Follow one electron wave vector through two 120° turns. It samples a model defect with a threefold axis, repeated in a hexagonal supercell with in-plane vectors $a_1,a_2$ of length $L$, 120° apart. The four circles form a half-shifted 2×2 mesh. Colour gives the electronic stiffness along $a_1+a_2$ minus that across it, keeping only Fourier terms of range $2L$. At "start", these two directions are the principal axes.

1. Does the stiffness anisotropy weaken during the journey?
2. What splitting does the four-point mesh give, and what remains after averaging over the mesh and its two rotated copies?

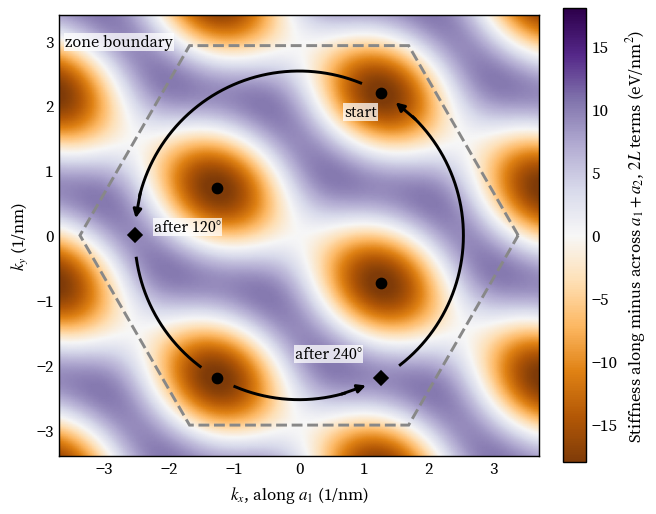

**Solution**

1. The colours read about $-18$, $+9$ and $+9$ eV/nm². The stiffness tensor turns with the wave vector. On fixed axes, a turn by $\theta$ multiplies the initial difference by $\cos2\theta$, which is $-\tfrac12$ at both 120° and 240°. Thus $-18\times(-\tfrac12)=+9$: the anisotropy keeps its full strength, but its axes have turned.

2. All four circles share the starting colour, so their average retains a splitting of about 18 eV/nm², softer along $a_1+a_2$. Including the rotated meshes gives $(-18+9+9)/3=0$. The off-diagonal parts cancel too, since $\sin240^\circ+\sin480^\circ=0$. Degeneracy returns, but rotation preserves the trace: the mean stiffness keeps its sampling error.